Dear colleague,

For a given solubility constant, whether the trioxide on your molybdenum film tends to dissolve in the slurry is decided by two quantities of the solution: its pH and its molybdate activity. Write M for molybdenum or tungsten, and let the oxide dissolve by
\begin{equation}
\mathrm{MO_3(s)+H_2O(l)\;\rightleftharpoons\;MO_4^{2-}+2\,H^+},\qquad K=10^{-\mathrm{p}K_s}.
\label{reaction}
\end{equation}
With $a$ the activity of the dissolved metalate ion $\mathrm{MO_4^{2-}}$, the boundary lies at
\begin{equation}
\mathrm{pH}^*=\frac{\mathrm{p}K_s+\log_{10}a}{2}.
\label{result}
\end{equation}
Below $\mathrm{pH}^*$ the oxide is stable against dissolution, at $\mathrm{pH}^*$ it is in equilibrium with the solution, and above $\mathrm{pH}^*$ it dissolves. A tenfold rise in $a$ adds 1 to the logarithm and so moves the boundary up by half a pH unit.

I derive this twice, first from the Gibbs energy and then from the rates at the oxide surface. After that come the premises of each route and the numbers for a fresh slurry.

\section*{Conventions}

Activities are dimensionless. For dissolved species they refer to the standard concentration $c^\circ=1$ mol/L with ideal dilute behaviour as the reference. The activity of $\mathrm{H^+}$ is $h$, and $\mathrm{pH}=-\log_{10}h$. The pure solid oxide and the water have activity 1. The symbol $\ln$ is the natural logarithm, $R$ the gas constant and $T$ the temperature. ``Stable against dissolution'' means that no net transfer of oxide into the solution takes place by reaction (\ref{reaction}) at the given $a$ and pH.

\section*{First derivation: the Gibbs energy}

Take a closed vessel at constant temperature and pressure that holds the oxide, the solution and a pH buffer. Let $\xi$ be the amount of oxide dissolved, in moles. When $\xi$ grows by $d\xi$, the vessel loses $d\xi$ of $\mathrm{MO_3}$ and of water, and gains $d\xi$ of metalate and $2\,d\xi$ of protons. The buffer then takes up part of these protons. Its own reactions are at equilibrium, so their reaction Gibbs energies are zero, and to first order this uptake leaves the Gibbs energy $G$ of the vessel unchanged. What remains is
\begin{equation}
\frac{dG}{d\xi}=\mu_{\mathrm{MO_4^{2-}}}+2\mu_{\mathrm{H^+}}-\mu_{\mathrm{MO_3}}-\mu_{\mathrm{H_2O}}\equiv\Delta_rG .
\end{equation}
Each chemical potential has the form $\mu_i=\mu_i^\circ+RT\ln a_i$. The logarithms of the solid and of the water vanish, and the two protons contribute $2RT\ln h$:
\begin{equation}
\Delta_rG=\Delta_rG^\circ+RT\ln(a h^2).
\label{drg}
\end{equation}
The equilibrium constant is defined by $\Delta_rG^\circ=-RT\ln K$, and $K=10^{-\mathrm{p}K_s}$ turns this into
\begin{equation}
\Delta_rG^\circ=RT\ln(10)\,\mathrm{p}K_s .
\end{equation}
The other term is $\ln(ah^2)=\ln(10)\,(\log_{10}a-2\,\mathrm{pH})$. The sum is
\begin{equation}
\Delta_rG=RT\ln(10)\,\bigl(\mathrm{p}K_s+\log_{10}a-2\,\mathrm{pH}\bigr)
=2RT\ln(10)\,\bigl(\mathrm{pH}^*-\mathrm{pH}\bigr),
\label{drive}
\end{equation}
with $\mathrm{pH}^*$ as in (\ref{result}).

The sign settles the direction. A spontaneous change at constant temperature and pressure lowers $G$. For $\mathrm{pH}<\mathrm{pH}^*$ the derivative is positive: dissolution would raise $G$, and the reverse reaction, deposition of oxide, lowers it. For $\mathrm{pH}>\mathrm{pH}^*$ the derivative is negative and dissolution is spontaneous. At $\mathrm{pH}=\mathrm{pH}^*$ it vanishes.

This argument concerns the first small amount. It extends to finite amounts if the buffer is large enough to hold $h$ fixed, the solution has fixed volume $V$, and the metalate activity equals its concentration divided by $c^\circ$. Then $d\xi=Vc^\circ\,da'$ while the activity $a'$ runs from its initial value $a$ to a later value $b$. Define the saturation activity at the prevailing pH,
\begin{equation}
a_s=\frac{K}{h^2}=10^{\,2\,\mathrm{pH}-\mathrm{p}K_s}.
\label{sat}
\end{equation}
By (\ref{drg}) the reaction Gibbs energy at activity $a'$ is $RT\ln(a'/a_s)$, and integration gives
\begin{equation}
\frac{G(b)-G(a)}{Vc^\circ RT}=\int_a^b\ln\frac{a'}{a_s}\,da'
=b\ln\frac{b}{a_s}-b-a\ln\frac{a}{a_s}+a .
\label{finite}
\end{equation}
The derivative with respect to $b$ is $\ln(b/a_s)$, which is zero at $b=a_s$. The second derivative is $1/b>0$, so this point is the minimum. If $a>a_s$, every $b>a$ lies on the rising side, and dissolution of any amount raises $G$. If $a<a_s$, oxide dissolves until the activity reaches $a_s$ or the oxide is used up. The condition $a>a_s$ reads $\log_{10}a>2\,\mathrm{pH}-\mathrm{p}K_s$, which is $\mathrm{pH}<\mathrm{pH}^*$. The finite argument thus gives the same boundary and the same stable side.

\section*{Second derivation: the surface rates}

Now set Gibbs energies aside and count events at the oxide surface. Each surface site is in one of two states. In state O it shows intact oxide. In state A it carries an attached unit $\mathrm{HMO_4^-}$. Two reversible steps lead from the solid to the solution:
\begin{equation}
\mathrm{O+H_2O\;\rightleftharpoons\;A+H^+},\qquad
\mathrm{A\;\rightleftharpoons\;O'+H^++MO_4^{2-}} .
\end{equation}
Here $\mathrm{O'}$ is the oxide site exposed when the unit leaves, and it is equivalent to O. The two steps add up to reaction (\ref{reaction}), and the number of sites stays constant.

Let $\theta$ be the fraction of sites in state A. The forward rate constants are $k_1$ and $k_2$, and the backward ones are $k_{-1}$ and $k_{-2}$. All four are positive frequencies. A backward step needs the dissolved species that it consumes, so its frequency is proportional to their activities. The net rates per site are
\begin{equation}
J_1=k_1(1-\theta)-k_{-1}h\,\theta,\qquad
J_2=k_2\theta-k_{-2}\,a h\,(1-\theta).
\end{equation}
Step 1 fills state A and step 2 empties it, which gives
\begin{equation}
\frac{d\theta}{dt}=J_1-J_2=k_1+k_{-2}ah-D\,\theta,\qquad
D=k_1+k_2+k_{-1}h+k_{-2}ah .
\end{equation}
Because $D$ is positive, $\theta$ relaxes exponentially at fixed $a$ and $h$ to the steady value
\begin{equation}
\theta=\frac{k_1+k_{-2}ah}{D},\qquad 1-\theta=\frac{k_2+k_{-1}h}{D}.
\end{equation}
Both steps then run at one common net rate $J$, the number of formula units that each site loses per unit time. Inserting $\theta$ in $J_2$ gives
\begin{equation}
J=\frac{k_2(k_1+k_{-2}ah)-k_{-2}ah\,(k_2+k_{-1}h)}{D}
=\frac{k_1k_2-k_{-1}k_{-2}\,a h^2}{D}.
\label{flux}
\end{equation}
The mixed terms $k_2k_{-2}ah$ have cancelled.

The rate constants must now be tied to $K$. Leave oxide and solution in a closed vessel until nothing changes any more. Then $J=0$, and (\ref{flux}) demands $ah^2=k_1k_2/(k_{-1}k_{-2})$. The right-hand side contains rate constants alone, so the product $ah^2$ at rest has the same value whatever the separate values of $a$ and $h$ are. This resting product is the equilibrium constant of (\ref{reaction}) in its operational sense:
\begin{equation}
K=\frac{k_1k_2}{k_{-1}k_{-2}} .
\label{kinK}
\end{equation}
With it the net rate becomes
\begin{equation}
J=\frac{k_1k_2}{D}\left(1-\frac{ah^2}{K}\right)
=\frac{k_1k_2}{D}\left(1-10^{\,\mathrm{p}K_s+\log_{10}a-2\,\mathrm{pH}}\right).
\label{net}
\end{equation}
The prefactor is positive, so the bracket carries the sign. The bracket is zero when the exponent is zero, that is, at $\mathrm{pH}=(\mathrm{p}K_s+\log_{10}a)/2$, which is (\ref{result}). At lower pH the exponent is positive, $J$ is negative, and oxide is deposited. At higher pH $J$ is positive and the film loses material.

The rate picture yields two further consequences. First, an additive that multiplies $k_1$ and $k_{-1}$ by one common factor changes the speed in (\ref{net}) but leaves the ratio (\ref{kinK}), and hence the boundary, in place. Second, the exponent in (\ref{net}) equals $2(\mathrm{pH}^*-\mathrm{pH})$, and expansion to first order about the boundary gives
\begin{equation}
J\simeq\frac{k_1k_2}{D^*}\,2\ln(10)\,\bigl(\mathrm{pH}-\mathrm{pH}^*\bigr),
\label{linear}
\end{equation}
where $D^*$ is the value of $D$ at $\mathrm{pH}^*$. The net rate therefore passes through zero linearly in pH, without a jump.

\section*{What each route assumes}

\textbf{Shared premises.} Both routes use the stoichiometry of (\ref{reaction}): one metalate ion and two protons per formula unit. The factor 2 in the denominator of (\ref{result}) is this number of protons. Both take $a$ and $h$ as the values at the oxide surface. If diffusion keeps the surface values different from those of the bulk slurry, the surface values belong in the formula.

Both routes also set the activities of water and solid to 1. If they are $a_w$ and $a_{ox}$ instead, the equilibrium condition is $ah^2=K a_w a_{ox}$, and its logarithm gives
\begin{equation}
\mathrm{pH}^*=\tfrac12\bigl(\mathrm{p}K_s+\log_{10}a-\log_{10}a_w-\log_{10}a_{ox}\bigr).
\end{equation}
An activity below 1 for either one raises the boundary and widens the stable range.

Neither route contains the oxidation of the metal. Equation (\ref{result}) is a passivation boundary under the added premises that the oxidiser forms $\mathrm{MO_3}$ and that this film, where it persists, shields the metal.

\textbf{The Gibbs route} assumes constant temperature and pressure, the second law, and a buffer at internal equilibrium. It needs no mechanism: the path from solid to solution does not enter. The finite-amount argument (\ref{finite}) adds fixed pH, fixed volume and an activity equal to $c/c^\circ$. If instead $a=\gamma c/c^\circ$ with an activity coefficient $\gamma$, the boundary at given concentration $c$ shifts by $\frac12\log_{10}\gamma$.

\textbf{The rate route} assumes a mechanism: two reversible steps in sequence, equivalent sites, sites that react independently of one another, and backward frequencies proportional to activities. It needs neither chemical potentials nor the second law. The constant $K$ enters as the product $ah^2$ of a vessel at rest, whereas in the Gibbs route it enters through $\Delta_rG^\circ$. In return for its stronger premises this route supplies the rate law (\ref{net}).

\section*{Numbers for the fresh slurry}

Let the slurry contain 1 $\mu$mol/L of molybdate, with activity equal to $c/c^\circ$, so that $\log_{10}a=-6.0$. For the oxide I take a model trioxide with an assumed $\mathrm{p}K_s$ of 12. The numbers that follow belong to this model, and your film needs its own measured constant. In this first version $\mathrm{MO_4^{2-}}$ is the sole dissolved form of the metal. Equation (\ref{result}) gives
\begin{equation}
\mathrm{pH}^*=3.00.
\end{equation}

At pH 2.5 the model oxide is stable. At pH 4 it dissolves, and at 298 K equation (\ref{drive}) gives a reaction Gibbs energy of $-11.4$ kJ/mol. If the pH is held there and enough oxide is present, dissolution continues until the molybdate reaches the saturation value (\ref{sat}), here 100 $\mu$mol/L. As the molybdate accumulates, the boundary climbs, and it meets the slurry pH at saturation. During this process the boundary is lowest at the start, so the fresh slurry is the most demanding case for the oxide.

For tungsten trioxide the same formula holds with its own constant. At equal $a$ the boundaries of two trioxides differ by half the difference of their $\mathrm{p}K_s$ values.

\section*{Molybdate or total molybdenum?}

The $a$ in (\ref{result}) belongs to the ion $\mathrm{MO_4^{2-}}$. An elemental analysis of the slurry liquid, freed of solids, gives the total dissolved metal, and the two differ if the ion takes up a proton. Add to the model the equilibrium
\begin{equation}
\mathrm{HMO_4^-\;\rightleftharpoons\;H^++MO_4^{2-}},\qquad K_a=10^{-\mathrm{p}K_a},
\end{equation}
with an assumed $\mathrm{p}K_a$ of 4, and admit no further dissolved forms. Let $c$ now denote the total concentration divided by $c^\circ$, with activity coefficients of 1. The protonated ion has activity $ah/K_a$, so
\begin{equation}
c=a\left(1+\frac{h}{K_a}\right).
\end{equation}
At the boundary $a=K/h^2$ still holds. Inserting it and multiplying by $h^2$ gives
\begin{equation}
c\,h^2-\frac{K}{K_a}\,h-K=0,\qquad
h^*=\frac{K/K_a+\sqrt{(K/K_a)^2+4cK}}{2c}.
\label{total}
\end{equation}
The product of the two roots is $-K/c<0$, so there is a single positive root, the one written. The boundary is $\mathrm{pH}^*=-\log_{10}h^*$. The table compares the two versions of the model at equal total concentration.

\begin{center}
\begin{tabular}{ccc}
\hline
total metal ($\mu$mol/L) & $\mathrm{pH}^*$, $\mathrm{MO_4^{2-}}$ alone & $\mathrm{pH}^*$, with $\mathrm{HMO_4^-}$\\
\hline
1 & 3.00 & 2.00\\
10 & 3.50 & 2.96\\
100 & 4.00 & 3.79\\
\hline
\end{tabular}
\end{center}

Protonation lowers the boundary, because at a given total it leaves less $\mathrm{MO_4^{2-}}$ to hold the oxide back. At pH 2.5 and the fresh-slurry concentration the two versions disagree on the verdict: without protonation the oxide is stable, with it the oxide dissolves.

The shift per decade changes as well. With $r=h/K_a$ the boundary condition reads $\ln c=\ln K-2\ln h+\ln(1+r)$. Differentiation gives $d\ln c/d\ln h=-2+r/(1+r)=-(2+r)/(1+r)$, and therefore
\begin{equation}
\frac{d\,\mathrm{pH}^*}{d\log_{10}c}=\frac{1+r}{2+r}.
\label{slope}
\end{equation}
This slope tends to $\frac12$ for $h\ll K_a$ and to 1 for $h\gg K_a$. In the model at the fresh-slurry concentration it is 0.990. The half unit per decade is thus a statement about the activity of $\mathrm{MO_4^{2-}}$, and it carries over to the total metal where that ion dominates.

Compared with the boundary for $\mathrm{MO_4^{2-}}$ alone, the boundary with $\mathrm{HMO_4^-}$ lies lower at every total concentration $c$ in the figure, which plots $\mathrm{pH}^*$ against $c$ for $\mathrm{p}K_s=12$ and $\mathrm{p}K_a=4$. The gap is widest in the most dilute solutions, where the lower curve rises by nearly one pH unit per decade. It narrows as $c$ grows, and above $\mathrm{pH}=\mathrm{p}K_a$ the lower curve approaches the other and its slope of one half.

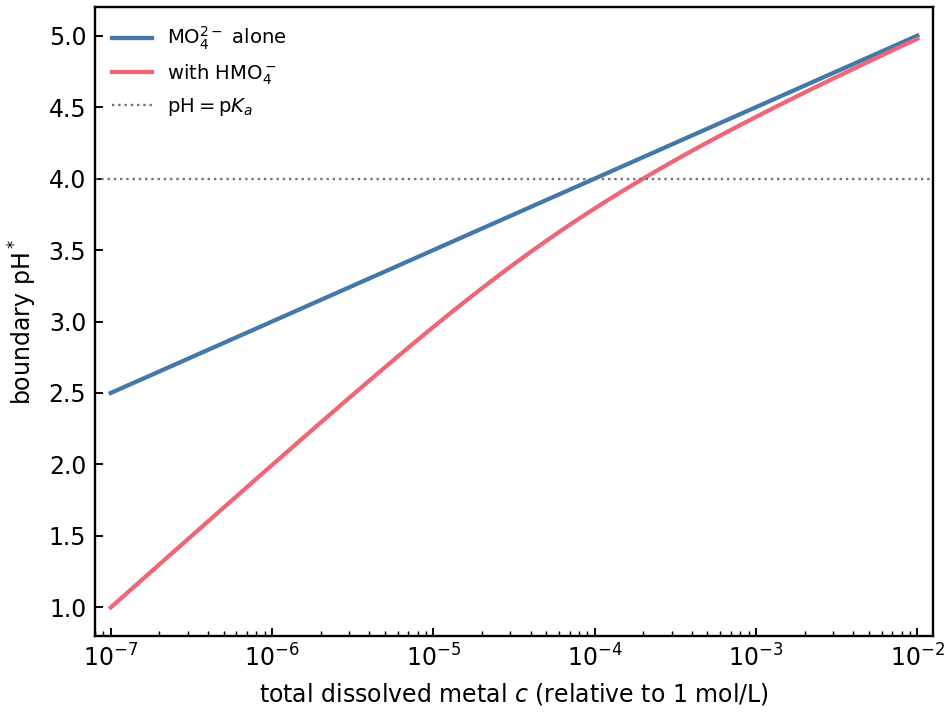

This gives you a test. Hold the total molybdenum at several values, find for each the pH at which the oxide neither grows nor dissolves, and plot that pH against $\log_{10}c$. Within the model a slope of one half means that $\mathrm{MO_4^{2-}}$ dominates, and each point then yields the constant as $\mathrm{p}K_s=2\,\mathrm{pH}^*-\log_{10}c$. An error in the boundary pH enters this constant doubled. Within the model a slope above one half means that $\mathrm{HMO_4^-}$ takes part, and the points should then be fitted with (\ref{total}), with $K$ and $K_a$ as the two unknowns.